Read–Newns saddle point: two orbitals and a flat band

Model

Take zero temperature, zero chemical potential, J > 0 and flavours α = 1…N. The Coqblin–Schrieffer Hamiltonian, in the operator order used here, is

H = H_c − (J/N) S₋S₊,  S₊ = Σ_α f†_α ψ_α,  S₋ = S₊†,

with n_f = Q = qN and 0 < q < 1. H_c describes the conduction electrons; ψ_α is their normalised orbital at the impurity. A static hybridisation V > 0 and a constraint multiplier λ give

H_MF = H_c + Σ_α [V(ψ†_α f_α + f†_α ψ_α) + λ f†_α f_α] + N(V²/J − λq).

At the saddle point its ground-state energy per flavour, ε, is stationary in V and λ.

Smallest model

Keep one conduction orbital, with H_c = 0. Each flavour has two levels, (λ ± R)/2, where R = |λ + 2iV|. The lower is filled and the upper empty, so

ε = (λ − R)/2 + V²/J − λq.

Stationarity in V gives R = J; stationarity in λ gives λ = R(1 − 2q). Hence

λ + 2iV = J exp(iθ),  cos θ = 1 − 2q,  ε = −Jq(1 − q).  (1)

Now diagonalise H itself. With m conduction electrons, S₊, S₋ and S_z = (Q − m)/2 form an angular momentum, to which each singly occupied flavour contributes spin 1/2. Thus S₋S₊ = (S − S_z)(S + S_z + 1). The largest allowed S gives m(Q + 1) for m ≤ N − Q, and (N − Q)(N − m + 1) otherwise. The maximum lies at m = N − Q, so the ground-state energy is

E₀ = −(J/N)(N − Q)(Q + 1) = Nε − J(1 − q).

The saddle-point energy per flavour is therefore exact as N → ∞ at fixed q.

General statement

Take a flat band on (−D, D), with density ρ = 1/(2D) per flavour. Define Δ = πρV² and ξ = λ + iΔ. In the wide-band limit |ξ| ≪ D, the f propagator is 1/(ω − λ + iΔ): a resonance at λ with half-width Δ and phase shift δ(ω) = arg(ξ − ω). Fumi's theorem gives the band-energy change per flavour as −(1/π)∫δ dω, taken from −D to 0. Measured from the free band,

ε = (1/π) Im{ξ[ln(ξ/D) − 1]} + Δ/(πρJ) − λq.

Stationarity in Δ gives 1/J = ρ ln(D/|ξ|); stationarity in λ gives arg ξ = πq. Hence

λ + iΔ = T_K exp(iπq),  T_K = D exp[−1/(Jρ)],  δ(0) = πq.  (2)

Here T_K is an energy, and the wide-band premise reads T_K ≪ D.

In both (1) and (2), the coupling fixes the modulus and the filling fixes the angle. The band replaces 1/R by a logarithm, which makes the scale exponential, and replaces θ by πq.

The two angles cross at half filling, where both equal π/2. Plotted in units of π against q, the two-orbital angle θ = arccos(1 − 2q) lies above the band's straight line δ(0) = πq for q < 1/2 and below it for q > 1/2. Neither curve depends on J, provided the band stays in the wide-band limit.

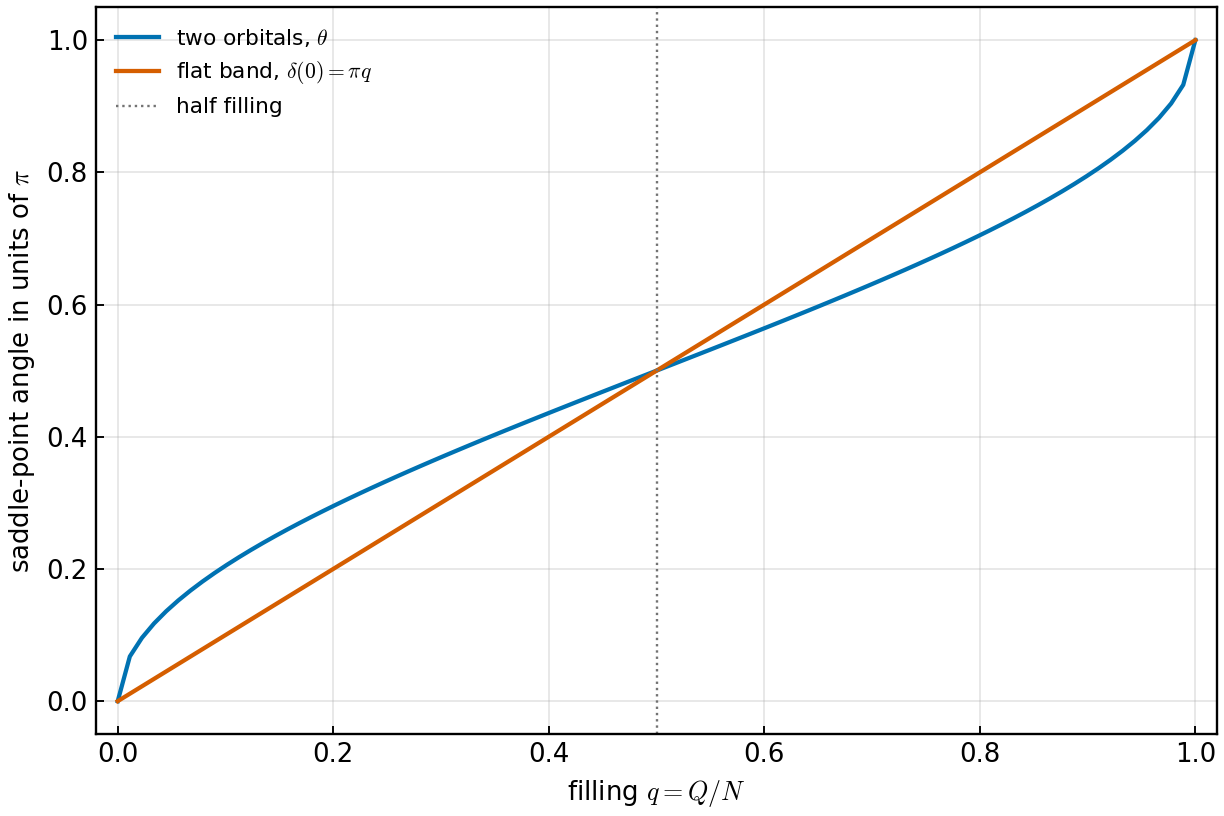

SU(4) dot

Model a nanotube dot by N = 4 degenerate flavours (spin and valley). Assume J = 4 meV and D = 10 meV. Then Jρ = 0.20 and T_K = 0.0674 meV. Energies below are in meV.

| Model | Quantity | q = 1/4 | q = 1/2 |
|---|---|---|---|
| Two orbitals | λ | 2 | 0 |
| Two orbitals | V | 1.73 | 2 |
| Two orbitals | θ | π/3 | π/2 |
| Two orbitals | Nε | −3 | −4 |
| Two orbitals | E₀ | −6 | −6 |
| Band | λ | 0.0476 | 0 |
| Band | Δ | 0.0476 | 0.0674 |
| Band | δ(0) | π/4 | π/2 |

At q = 1/4 the two angles differ, and the resonance lies one half-width above the Fermi level. At q = 1/2 they agree, and the resonance is centred on the Fermi level.